# Flux creep and thermally assisted flux flow in a persistent-current coil

## Problem

A coil of type-II superconducting wire, a model for a NbTi coil, is closed by a resistance-free joint and held at $T$ = 4.2 K. The flux density $B$ is perpendicular to the wire and is taken as uniform and constant. The current density $J$ is taken as uniform over the superconducting cross-section $A$, so the current is $I=JA$.

Vortex bundles hop a distance $d$ along the Lorentz force (forward) or against it (backward) at the rates $\nu e^{-U_f/kT}$ and $\nu e^{-U_b/kT}$, where $k$ is Boltzmann's constant and

$$U_f=U_0\left(1-\frac{J}{J_{c0}}\right),\qquad U_b=U_0\left(1+\frac{J}{J_{c0}}\right).$$

Take this rate law as a premise for $0\le J\le J_{c0}$. All parameters in the table are assumed, and the results belong to the model.

| Parameter | Assumed value |
|---|---|
| Barrier at zero current, $U_0$ | 40 meV |
| Critical current density without creep, $J_{c0}$ | 3000 A/mm² |
| Hop distance, $d$ | 10 nm |
| Attempt frequency, $\nu$ | 10¹⁰ s⁻¹ |
| Flux density, $B$ | 5 T |
| Cross-section, $A$ | 0.1 mm² |
| Wire length, $\ell$ | 50 m |
| Inductance, $L$ | 0.001 H |

**(a)** Derive $E(J)$, the electric field along the wire, and the resistivity at small $J$.

**(b)** Find $J(t)$ for an initial value $J_i$.

**(c)** Obtain the logarithmic creep law. For $J_i=J_{c0}$, find the current at $t_1$ = 3600 s and $t_2$ = 3.6 × 10⁷ s.

**(d)** Find the largest initial current for which the relative drift $|\dot I|/I$ does not exceed $D$ = 10⁻¹² s⁻¹.

**(e)** Find the current at $t_1$ for $J_i=J_{c0}$ in a weakly pinning wire with an assumed barrier $U_0'$ = 8 meV and otherwise the same data.

## Solution

### (a) Field and resistivity

Define $u=U_0/kT$ and $x=uJ/J_{c0}$, so that $U_f/kT=u-x$ and $U_b/kT=u+x$. The mean vortex velocity is the hop distance times the net rate:

$$v=d\nu\left(e^{-u+x}-e^{-u-x}\right).$$

Moving flux induces the field $E=Bv$ along the current. With $E_0=Bd\nu$,

$$E=2E_0\,e^{-U_0/kT}\sinh\frac{U_0J}{kTJ_{c0}}.\tag{1}$$

For $x\ll1$, $\sinh x\simeq x$ and the response is ohmic, $E=\rho J$. This is thermally assisted flux flow, with

$$\rho=\rho_0e^{-U_0/kT},\qquad \rho_0=\frac{2E_0u}{J_{c0}}.\tag{2}$$

The data give

- $u$ = (40 meV)/(0.3619 meV) = 110.5,
- $E_0$ = (5 T)(10 nm)(10¹⁰ s⁻¹) = 500 V/m,
- $\rho_0$ = 3.68 × 10⁻⁵ Ω m and $\rho$ = 3.7 × 10⁻⁵³ Ω m.

### (b) Decay of the current

The loop voltage vanishes: $LA\,\dot J+\ell E=0$. Inserting (1) and using (2),

$$\frac{dx}{dt}=-\frac{\sinh x}{\tau},\qquad \tau=\frac{LA}{\rho\ell}.\tag{3}$$

Here $\tau$ = 5.4 × 10⁴⁰ s. Since $\int dx/\sinh x=\ln\tanh(x/2)$, separation of variables with $x_i=uJ_i/J_{c0}$ gives

$$\tanh\frac x2=e^{-t/\tau}\tanh\frac{x_i}{2}.\tag{4}$$

Put $\theta=\tanh(t/2\tau)$. Then $e^{-t/\tau}=(1-\theta)/(1+\theta)$, and $\tanh(x/2)=(1-e^{-x})/(1+e^{-x})$ turns (4) into $e^{-x}=(e^{-x_i}+\theta)/(1+\theta e^{-x_i})$, or

$$x=x_i-\ln\left(1+\theta e^{x_i}\right)+\ln\left(1+\theta e^{-x_i}\right).\tag{5}$$

### (c) Logarithmic creep

Take $x_i\gg1$ and $t\ll\tau$. The last term of (5) is smaller than $e^{-x_i}$ and is dropped, and $\theta\simeq t/2\tau$. Hence

$$J=J_i-J_{c0}\frac{kT}{U_0}\ln\left(1+\frac{t}{t_i}\right),\qquad t_i=2\tau e^{-x_i}.\tag{6}$$

For $J_i=J_{c0}$, $x_i=u$, and (6) becomes the Anderson–Kim law

$$\boxed{J(t)=J_{c0}\left[1-\frac{kT}{U_0}\ln\left(1+\frac{t}{t_0}\right)\right]},\qquad t_0=\frac{LI_{c0}}{u\ell E_0},\tag{7}$$

with $I_{c0}=J_{c0}A$ = 300 A. The time $t_0$ depends on the circuit as well as on the attempt frequency:

$t_0$ = (0.001 H)(300 A)/[110.5 × (50 m)(500 V/m)] = 1.09 × 10⁻⁷ s.

Both conditions hold, since $u\gg1$ and $t_2/\tau$ = 6.7 × 10⁻³⁴.

| Time | $\ln(1+t/t_0)$ | $J/J_{c0}$ | Current |
|---|---|---|---|
| $t_1$ | 24.22 | 0.781 | **234 A** |
| $t_2$ | 33.43 | 0.697 | **209 A** |

For $t\gg t_0$, each factor of ten in time costs the same current, $(I_{c0}/u)\ln10$ = 6.25 A.

### (d) Current for a prescribed drift

By (3), $|\dot I|/I=\sinh x/(x\tau)$. This increases with $x$, and $x$ falls with time, so the drift is largest at the start. The limiting initial value $x_D$ solves

$$\frac{\sinh x_D}{x_D}=D\tau.$$

With $D\tau$ = 5.4 × 10²⁸, the numerical root is $x_D$ = 71.1. The largest initial current is

$I_D=I_{c0}x_D/u$ = **193 A**,

or 64.3 % of $I_{c0}$. For this start, (6) has $t_i$ = 1.4 × 10¹⁰ s. The current falls linearly in time for $t\ll t_i$ and logarithmically for $t_i\ll t\ll\tau$.

### (e) Weak pinning

Equations (2) and (3) now give $u'$ = 22.1, $\rho'$ = 1.85 × 10⁻¹⁵ Ω m and $\tau'$ = 1080 s. Because $t_1/\tau'$ = 3.33, the premise $t\ll\tau$ of (7) fails, and (4) is needed:

$$x(t_1)=2\,\mathrm{artanh}\left(e^{-t_1/\tau'}\tanh\frac{u'}{2}\right).$$

This gives $x(t_1)$ = 0.0713, and

$I(t_1)=I_{c0}\,x(t_1)/u'$ = **0.97 A**.

Since $x(t_1)\ll1$, the wire has reached the ohmic regime (2). From then on the current decays as $e^{-t/\tau'}$, with $\tau'=L/R'$ and the coil resistance $R'=\rho'\ell/A$ = 9.26 × 10⁻⁷ Ω.

The current $I$ from the full solution (5) is plotted against time on a logarithmic axis for $U_0$ = 40 meV and $U_0'$ = 8 meV, with $J_i=J_{c0}$ and all other data the same. After a short plateau at $I_{c0}$, both curves follow the straight lines of the creep law (7), and the line for weak pinning is steeper by the factor $U_0/U_0'$ = 5.0. Near $\tau'$ the weakly pinning wire passes into the ohmic regime and its current dies out, while the wire with the higher barrier still carries 209 A at $t_2$.

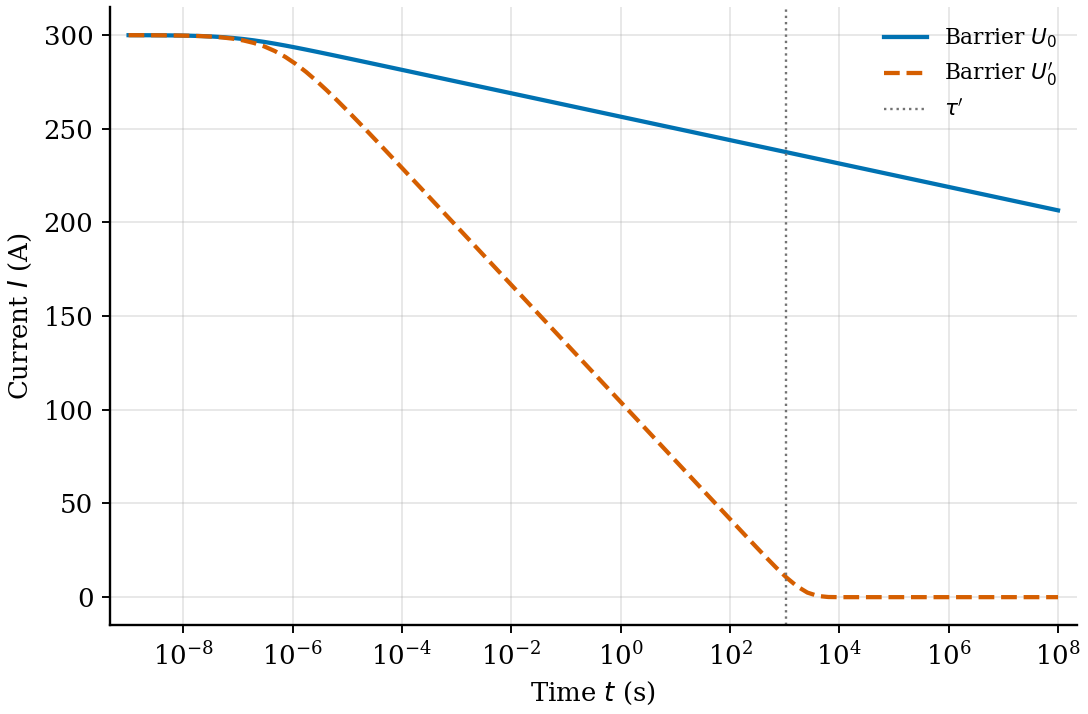

